## The model and the claim

**Student:** A quantum Drude oscillator has three parameters. How can three numbers fix every polarizability and every dispersion coefficient?

**Lecturer:** Start with the definitions. We use Gaussian units, so two charges interact with energy $q_1q_2/r$. A particle of mass $m$ and charge $-q$ is tied to a fixed centre of charge $+q$. The whole binding is an isotropic spring of angular frequency $\omega$:

$$H=\frac{p^2}{2m}+\frac12 m\omega^2r^2,\qquad \psi_0\propto e^{-r^2/2s},\qquad s=\frac{\hbar}{m\omega}.$$

Each Cartesian coordinate has ground-state variance $s/2$. With Condon–Shortley phases, the multipole operators for $l\ge1$ are

$$Q_{l\mu}=-q\,r^l\sqrt{\frac{4\pi}{2l+1}}\;Y_{l\mu}.$$

The polarizability $\alpha_l$ is defined by the second-order shift $-\tfrac12\alpha_l\lambda^2$ under the perturbation $\lambda Q_{l0}$.

Now take two identical oscillators, with $\mathbf R$ pointing from centre A to centre B and each displacement measured from its own centre. The particles are distinguishable, and the Coulomb interaction is instantaneous:

$$V=q^2\left[\frac1{|\mathbf R+\mathbf r_B-\mathbf r_A|}-\frac1{|\mathbf R-\mathbf r_A|}-\frac1{|\mathbf R+\mathbf r_B|}+\frac1R\right].\tag{1}$$

We replace $V$ by its Taylor series in the displacements and treat each power of $1/R$ separately. The second-order energy $E^{(2)}=-\sum_{n\ge2}C_{2n+2}/R^{2n+2}$ defines the dispersion coefficients. I claim that

$$\alpha_l=\frac{(2l-1)!!}{l}\left(\frac s2\right)^{l-1}\alpha_1,\qquad \alpha_1=\frac{q^2}{m\omega^2},\tag{2}$$

$$C_{2n+2}=\frac{(2^n-2)\,(2n-1)!!}{n\,2^n}\;s^{n-2}\,\alpha_1^2\,\hbar\omega.\tag{3}$$

## First route: a sum over states

**Student:** Second-order perturbation theory sums over infinitely many excited states. Why should that sum close?

**Lecturer:** Because each multipole operator reaches a single level. $Q_{l\mu}$ is a homogeneous polynomial of degree $l$ that obeys Laplace's equation, so $\nabla^2Q_{l\mu}=0$ and $\mathbf r\cdot\nabla Q_{l\mu}=lQ_{l\mu}$. Since $\nabla\psi_0=-\mathbf r\,\psi_0/s$, the product rule gives

$$(H-E_0)\,Q_{l\mu}\psi_0=-\frac{\hbar^2}{m}\nabla Q_{l\mu}\cdot\nabla\psi_0=l\hbar\omega\,Q_{l\mu}\psi_0,$$

where $E_0$ is the ground-state energy. Thus $Q_{l\mu}\psi_0$ is an eigenfunction with excitation energy $l\hbar\omega$. Its squared norm follows from the Gaussian moment $\langle r^{2l}\rangle=(2l+1)!!\,(s/2)^l$:

$$N_l=\frac{q^2\langle r^{2l}\rangle}{2l+1}=q^2(2l-1)!!\left(\frac s2\right)^l.\tag{4}$$

Write $\Delta_a$ for the excitation energy of state $a$. The polarizability sum has one term:

$$\alpha_l=2\sum_{a\ne0}\frac{|\langle a|Q_{l0}|0\rangle|^2}{\Delta_a}=\frac{2N_l}{l\hbar\omega}.$$

For $l=1$ this is $q^2s/\hbar\omega=q^2/m\omega^2$, and for general $l$ it is (2).

**Student:** That handles one oscillator. In a pair, every multipole of A couples to every multipole of B, and squaring $V$ produces cross terms.

**Lecturer:** Use the two-centre multipole expansion, with both $z$ axes along $\mathbf R$ and $n=l+l'$:

$$V=\sum_{l,l'\ge1}\frac{(-1)^{l'}}{R^{n+1}}\sum_{\mu}\left[\binom n{l+\mu}\binom n{l-\mu}\right]^{1/2}Q^A_{l\mu}\,Q^B_{l',-\mu}.\tag{5}$$

Here $|\mu|\le\min(l,l')$. Monopole terms are absent because each oscillator is neutral. The first-order energy vanishes because $\langle Q_{l\mu}\rangle=0$ in a spherical state.

Different triples $(l,l',\mu)$ lead from the ground state to states with different angular quantum numbers, so the cross terms vanish. By the Wigner–Eckart theorem the strength of a transition does not depend on $\mu$. The sum over $\mu$ therefore acts on the squared coefficients alone, and Vandermonde's identity gives

$$\sum_\mu\binom n{l+\mu}\binom n{l-\mu}=\binom{2n}{2l}.$$

Collecting the terms in $R^{-2n-2}$,

$$C_{2n+2}=\sum_{l=1}^{n-1}\binom{2n}{2l}\sum_{a,b\ne0}\frac{|\langle a|Q_{l0}|0\rangle|^2\,|\langle b|Q_{l'0}|0\rangle|^2}{\Delta_a+\Delta_b}.\tag{6}$$

For oscillators the inner sum is $N_lN_{l'}/n\hbar\omega$. Insert (4) and use $(2l-1)!!=(2l)!/(2^l\,l!)$, which gives

$$\binom{2n}{2l}(2l-1)!!\,(2l'-1)!!=(2n-1)!!\binom nl.$$

The binomial coefficients from $l=1$ to $n-1$ add up to $2^n-2$. Hence

$$C_{2n+2}=\frac{q^4}{n\hbar\omega}\,(2^n-2)\,(2n-1)!!\left(\frac s2\right)^n,$$

and the substitution $q^2=\alpha_1\hbar\omega/s$ turns this into (3).

**Student:** You stopped at second order. Three dipole–dipole factors would give $R^{-9}$, which comes before your $R^{-10}$ term.

**Lecturer:** Parity removes it. In third order, three multipole operators act on each oscillator and must return it to its ground state. $Q_{l\mu}$ has parity $(-1)^l$, so the three ranks must have an even sum, which is at least 4. By (5), the power of $1/R$ is the sum of all six ranks plus 3, and so is at least 11. Fourth order has four factors and cannot start before $R^{-12}$. Higher orders therefore add nothing to $C_6$, $C_8$ or $C_{10}$.

## Second route: Gaussian fluctuations

**Student:** Your result rests on the coefficients in (5). If one of them were wrong, nothing in that argument would reveal it.

**Lecturer:** Then we do without (5) and without the excited wavefunctions. Let $H_0$ be the uncoupled Hamiltonian and $W$ a perturbation of zero mean, and define $W(\tau)=e^{H_0\tau/\hbar}We^{-H_0\tau/\hbar}$. Since $1/\Delta=\hbar^{-1}\int_0^\infty e^{-\Delta\tau/\hbar}d\tau$, the second-order energy is an integral over a ground-state correlation function:

$$E^{(2)}=-\frac1\hbar\int_0^\infty\langle W(\tau)\,W(0)\rangle\,d\tau.\tag{7}$$

In terms of ladder operators, one coordinate evolves as $x(\tau)=\sqrt{s/2}\,(\hat a\,e^{-\omega\tau}+\hat a^\dagger e^{\omega\tau})$. For $\tau\ge0$ this gives

$$\langle x_i(\tau)\,x_j(0)\rangle=\delta_{ij}\,c,\qquad c=\frac s2\,e^{-\omega\tau}.$$

The ground state is Gaussian, so Wick's theorem applies. For any polynomial $f$,

$$\langle f(\mathbf r(\tau))\,f(\mathbf r(0))\rangle=\exp\!\left[\frac s4\left(\nabla_1^2+\nabla_2^2\right)+c\,\nabla_1\!\cdot\!\nabla_2\right]f(\mathbf r_1)f(\mathbf r_2)\bigg|_{\mathbf r_1=\mathbf r_2=0}.$$

The Laplacians generate the pairings within one factor, and the last term generates the pairings between the factors. Take $f=1/|\mathbf R+\mathbf r|$. It obeys Laplace's equation, so the Laplacians drop out. For the same reason its mean is its value at $\mathbf r=0$.

**Student:** But that $f$ is no polynomial, and Laplace's equation fails at $\mathbf r=-\mathbf R$, where the Gaussian is not zero.

**Lecturer:** We defined the coefficients through the Taylor series. Each term of that series is a polynomial obeying Laplace's equation everywhere, and we apply the theorem term by term. Expanding the remaining exponential gives the correlation function

$$G(c)=\sum_{n\ge0}\frac{c^n}{n!}\,T_n,\qquad T_n=\sum_{i_1\dots i_n}\left(\partial_{i_1}\cdots\partial_{i_n}\frac1R\right)^2.$$

Any solution $u$ of Laplace's equation satisfies $\nabla^2(u^2)=2|\nabla u|^2$. Every derivative of $1/R$ is such a solution, so $T_{n+1}=\tfrac12\nabla^2T_n$. Starting from $T_0=R^{-2}$ and using $\nabla^2R^{-p}=p(p-1)R^{-p-2}$, we find $T_n=(2n)!/(2^nR^{2n+2})$. With the convention $(-1)!!=1$,

$$G(c)=\sum_{n\ge0}\frac{(2n-1)!!\;c^n}{R^{2n+2}}.\tag{8}$$

**Student:** I see no polarizabilities in that.

**Lecturer:** Put a point charge $q_0$ at $-\mathbf R$ from one oscillator. The perturbation is $W=-qq_0(f-1/R)$, and its correlation function is $q^2q_0^2\,[G(c)-G(0)]$. With the polar axis pointing at the charge, the Legendre generating function gives $W=q_0\sum_lQ_{l0}/R^{l+1}$. By the definition of $\alpha_l$ and spherical symmetry, the shift is $-\tfrac12q_0^2\sum_l\alpha_l/R^{2l+2}$. Matching powers of $R$ with (7) and (8),

$$\alpha_l=\frac{2q^2}{\hbar}\,(2l-1)!!\;I_l,\qquad I_n\equiv\int_0^\infty c^n\,d\tau=\frac{(s/2)^n}{n\omega}.$$

That is (2) again.

**Student:** For the pair, (1) has four terms, so its correlation function has sixteen.

**Lecturer:** They fall into three groups. If a displacement appears in one factor and is absent from the other, averaging over it sets it to zero, by Laplace's equation. Each product is therefore decided by the displacements that its two factors share.

- One product shares both: the first term of (1) with itself. The difference $\mathbf r_B-\mathbf r_A$ is Gaussian with correlation $2c$, so this gives $G(2c)$.
- Six products share one displacement, and each gives $G(c)$. Four pair the first term with the second or third and carry a minus sign. Two pair the second or third term with itself and carry a plus sign.
- Nine products share none, and each gives $G(0)$. All sixteen signs add to zero, so these nine add to $+1$.

The same rule gives $\langle V\rangle=0$, so (7) applies, with

$$\langle V(\tau)V(0)\rangle=q^4\,[\,G(2c)-2G(c)+G(0)\,].$$

The terms $n=0$ and $n=1$ of (8) cancel in this combination. The rest give

$$C_{2n+2}=\frac{q^4}{\hbar}\,(2^n-2)\,(2n-1)!!\;I_n.\tag{9}$$

Inserting $I_n$ reproduces (3).

## Scaling laws and invariants

**Student:** The two routes agree. What do they predict that I cannot adjust away with three parameters?

**Lecturer:** Write out the lowest orders:

$$\alpha_1=\frac{q^2}{m\omega^2},\qquad\alpha_2=\frac34\,s\,\alpha_1,\qquad\alpha_3=\frac54\,s^2\alpha_1,$$

$$C_6=\frac34\,\alpha_1^2\hbar\omega,\qquad C_8=5\,s\,C_6,\qquad C_{10}=\frac{245}{8}\,s^2C_6.$$

Eliminating the three parameters from these six quantities leaves three invariants:

$$\frac{C_6C_{10}}{C_8^2}=\frac{49}{40},\qquad\frac{\alpha_2^2}{\alpha_1\alpha_3}=\frac9{20},\qquad\frac{\alpha_2C_6}{\alpha_1C_8}=\frac3{20}.$$

Conversely, $\alpha_1$ and $C_6$ give $\omega$, and $C_8/5C_6$ gives $s$. Then $m=\hbar/s\omega$ and $q^2=m\omega^2\alpha_1$, so that

$$\hbar\omega=\frac{4C_6}{3\alpha_1^2},\qquad m=\frac{15\hbar^2\alpha_1^2}{4C_8},\qquad q^2=\frac{20\,C_6^2}{3\,\alpha_1C_8}.\tag{10}$$

Any positive $\alpha_1$, $C_6$ and $C_8$ determine one oscillator, up to the sign of $q$.

## What each route assumes

**Student:** Agreement cannot test a premise that both routes share. Which premises are those?

**Lecturer:** Both take identical isotropic oscillators in their ground states, fixed centres, no exchange, no retardation, and second-order perturbation theory applied to the Taylor series of (1). The last premise makes the results statements about coefficients. From (3),

$$\frac{C_{2n+4}}{C_{2n+2}}=\frac{n(2n+1)}{n+1}\,\frac{2^n-1}{2^n-2}\,s.$$

This ratio grows without bound, so the infinite series diverges at every finite $R$.

The term $C_{2n+2}/R^{2n+2}$ from (3), divided by the leading term $C_6/R^6$, is plotted against $n$ for $R/\sqrt s=4$, $5$ and $6$, with smooth curves through the integer orders. The terms first fall, reach their smallest value near $n\approx R^2/2s$, and then grow. A larger separation makes the minimum deeper and moves it to higher order, but does not remove it.

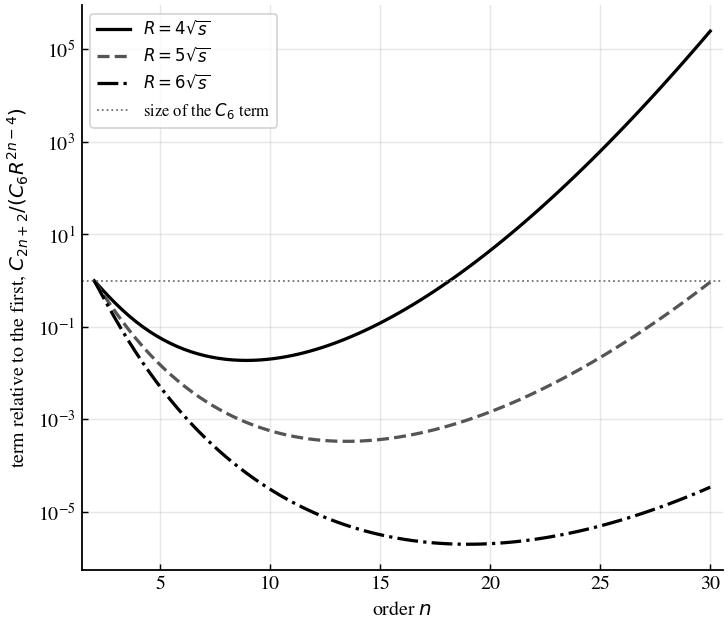

**Student:** And where do the routes differ?

**Lecturer:** Up to (6), the first route needs neutral partners with nondegenerate spherical ground states, together with the expansion (5). The spring enters afterwards, through the single excitation energy $l\hbar\omega$ and the moments (4).

The second route needs isotropic Gaussian fluctuations and Laplace's equation to reach (9). The time dependence of $c$ enters last, through $I_n$. Indeed (9) gives

$$\frac{C_6C_{10}}{C_8^2}=\frac{49}{45}\,\frac{I_2I_4}{I_3^2}.$$

The factor $49/45$ comes from Gaussian statistics and the Coulomb law. A single decaying exponential supplies the remaining $9/8$.

**Student:** Then try the hydrogen atom. It has one particle and a spherical ground state, so why shouldn't it give $49/40$?

**Lecturer:** It breaks a premise of each route. Take a fixed proton, a nonrelativistic electron and atomic units, so that $\psi_0\propto e^{-r}$ and $M_p\equiv\langle r^p\rangle=(p+2)!/2^{p+1}$. Then $(H-E_0)\,z\psi_0=(z/r)\psi_0$, so the dipole operator does not reach a single level. Also $M_4/M_2^2=5/2$, whereas an isotropic Gaussian gives $5/3$.

Equation (6) still holds, and we can evaluate it in a finite basis. For each $l$ take the four functions $r^iQ_{l0}\psi_0$ with $i=0,\dots,3$. For real $f$ and $g$, integration by parts gives $\langle f\psi_0|H-E_0|g\psi_0\rangle=\tfrac12\langle\nabla f\cdot\nabla g\rangle$. The overlap matrix $S$, the matrix $K$ of $H-E_0$ and the transition vector $v$ are then

$$S_{ij}=\frac{M_{2l+i+j}}{2l+1},\qquad K_{ij}=\frac{(l+i)(l+j)+l(l+1)}{2(2l+1)}\,M_{2l+i+j-2},\qquad v_i=S_{i0}.$$

In this basis $\alpha_l=2v^{\mathsf T}K^{-1}v$. With primes marking rank $l'$, the inner sum of (6) becomes

$$(v\otimes v')^{\mathsf T}\,(K\otimes S'+S\otimes K')^{-1}\,(v\otimes v').$$

Going from three functions to four changes each of $C_6$, $C_8$ and $C_{10}$ by less than one part in a thousand.

Putting the resulting $\alpha_1$, $C_6$ and $C_8$ into (10) gives $\hbar\omega$ = 0.428 hartree, $m$ = 0.610 electron masses and $|q|$ = 0.709 elementary charges. The scaling laws then supply the other entries for the oscillator, all in atomic units:

| Quantity | Hydrogen, four functions | Fitted oscillator |
|---|---|---|
| $\alpha_1$ (fitted) | 4.50 | 4.50 |
| $\alpha_2$ | 15.00 | 12.92 |
| $\alpha_3$ | 131.25 | 82.44 |
| $C_6$ (fitted) | 6.499 | 6.499 |
| $C_8$ (fitted) | 124.4 | 124.4 |
| $C_{10}$ | 3286 | 2917 |
| $C_6C_{10}/C_8^2$ | 1.38 | 1.225 |

**Student:** The oscillator's $C_{10}$ is too small by 11 percent. Couldn't a different fit repair that?

**Lecturer:** Not while it keeps $C_6$ and $C_8$. The oscillator's ratio is $49/40$ for every $q$, $m$ and $\omega$, and the hydrogen calculation gives 1.38. An oscillator that matches any two of these three dispersion coefficients must miss the third.